## Response of the stored energy in a Drude metal

**Question.** Light at normal incidence from vacuum enters a model wiring metal that fills a half-space. How does the energy density just inside the surface respond to changes in photon energy, carrier density and background permittivity?

**Result used.** Fields are $\mathrm{Re}[\mathbf E(t)e^{-i\omega t}]$ with slowly varying $\mathbf E(t)$. The relative $\epsilon(\omega)$ and $\mu(\omega)$ are real. To first order in the slow variation,

$$\partial_t\mathbf D\to\epsilon_0\left[-i\omega\epsilon\,\mathbf E+\frac{d(\omega\epsilon)}{d\omega}\,\partial_t\mathbf E\right].$$

In the averaged power $\tfrac12\mathrm{Re}(\mathbf E^*\!\cdot\partial_t\mathbf D)$ the first term drops out, and the second is a time derivative. With the same steps for $\mathbf H\cdot\partial_t\mathbf B$, integration from zero field gives

$$\langle W\rangle=\frac14\left[\epsilon_0\frac{d(\omega\epsilon)}{d\omega}|\mathbf E|^2+\mu_0\frac{d(\omega\mu)}{d\omega}|\mathbf H|^2\right].$$

For a Hermitian tensor $\epsilon_{ij}$, the electric term becomes $\tfrac14\epsilon_0E_i^*\,[d(\omega\epsilon_{ij})/d\omega]\,E_j$.

**Model.** Take $\mu=1$ and $\epsilon=\epsilon_\infty-X$, with $X=\omega_p^2/\omega^2$, $\omega_p^2=Ne^2/(\epsilon_0m)$ and constant $\epsilon_\infty$. Then $d(\omega\epsilon)/d\omega=\epsilon_\infty+X$. The $X$ term is the kinetic energy of the carriers, whose mean density is $Ne^2|E|^2/(4m\omega^2)$.

For $X>\epsilon_\infty$ the wave decays into the metal, and Faraday's law gives $\mu_0|H|^2=\epsilon_0(X-\epsilon_\infty)|E|^2$. Therefore

$$\langle W\rangle=\frac{\epsilon_0|E|^2}{4}\big[(\epsilon_\infty+X)+(X-\epsilon_\infty)\big]=\frac{\epsilon_0}{2}X|E|^2 .$$

**Reasoning, with the inside amplitude $|E|$ held fixed.**

1. *Higher photon energy:* carriers have less time per cycle to gain speed, so $X$ and $\langle W\rangle$ fall as $\omega^{-2}$.
2. *More carriers at fixed mass:* $X\propto N$, so $\langle W\rangle$ rises in proportion to $N$.
3. *Larger $\epsilon_\infty$:* the electric part gains what the magnetic part loses, so the total stays the same.

**Calculation.** The assumed parameters are $\hbar\omega_p=$ 9 eV and $\epsilon_\infty=$ 4. The reference photon energy is 1.5 eV, and $|E|=$ 10⁶ V/m. Each row changes one quantity from the reference; the new $\epsilon_\infty$ is also assumed.

| Case | Electric (J/m³) | Magnetic (J/m³) | Total (J/m³) |
|---|---:|---:|---:|
| Reference | 88.5 | 70.8 | 159 |
| Photon energy 1.8 eV | 64.2 | 46.5 | 111 |
| $N$ multiplied by 1.2 | 104 | 86.8 | 191 |
| $\epsilon_\infty=$ 6 | 93.0 | 66.4 | 159 |

The total falls by 30.6% in the first change, rises by 20.0% in the second and is unchanged in the third.

**A fourth change: hold the incident amplitude $|E_i|$ fixed instead.** More carriers now also reduce the field that enters. Matching tangential fields gives $|E|^2=4|E_i|^2/(1-\epsilon)$, hence

$$\langle W\rangle=\frac{2\epsilon_0|E_i|^2}{1-(\epsilon_\infty-1)/X}.$$

For $\epsilon_\infty>1$ this decreases with $X$, so the first two responses reverse sign. The same increase in $N$ lowers $\langle W\rangle$ by 1.49%, and the same increase in photon energy raises it by 4.17%. The sign of the response thus depends on which amplitude is held fixed.

Photon energy is varied in the figure, which shows $\langle W\rangle$ divided by its value at 1.5 eV for each choice of fixed amplitude, with $\hbar\omega_p=$ 9 eV and $\epsilon_\infty=$ 4 kept constant. The curve for fixed $|E|$ falls throughout, while the one for fixed $|E_i|$ rises, slowly at first and then more steeply.

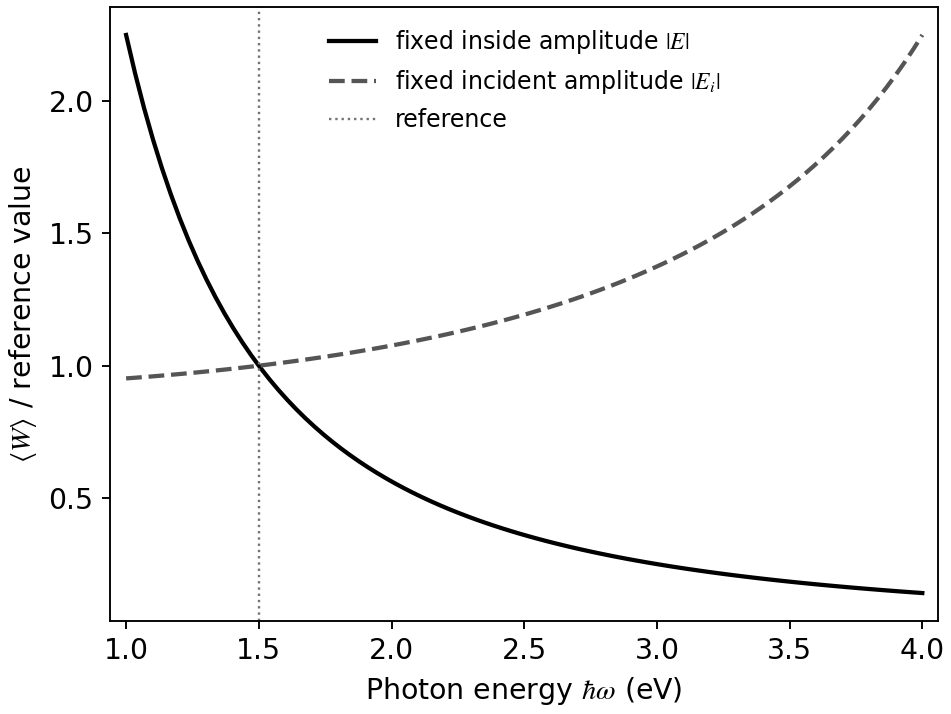

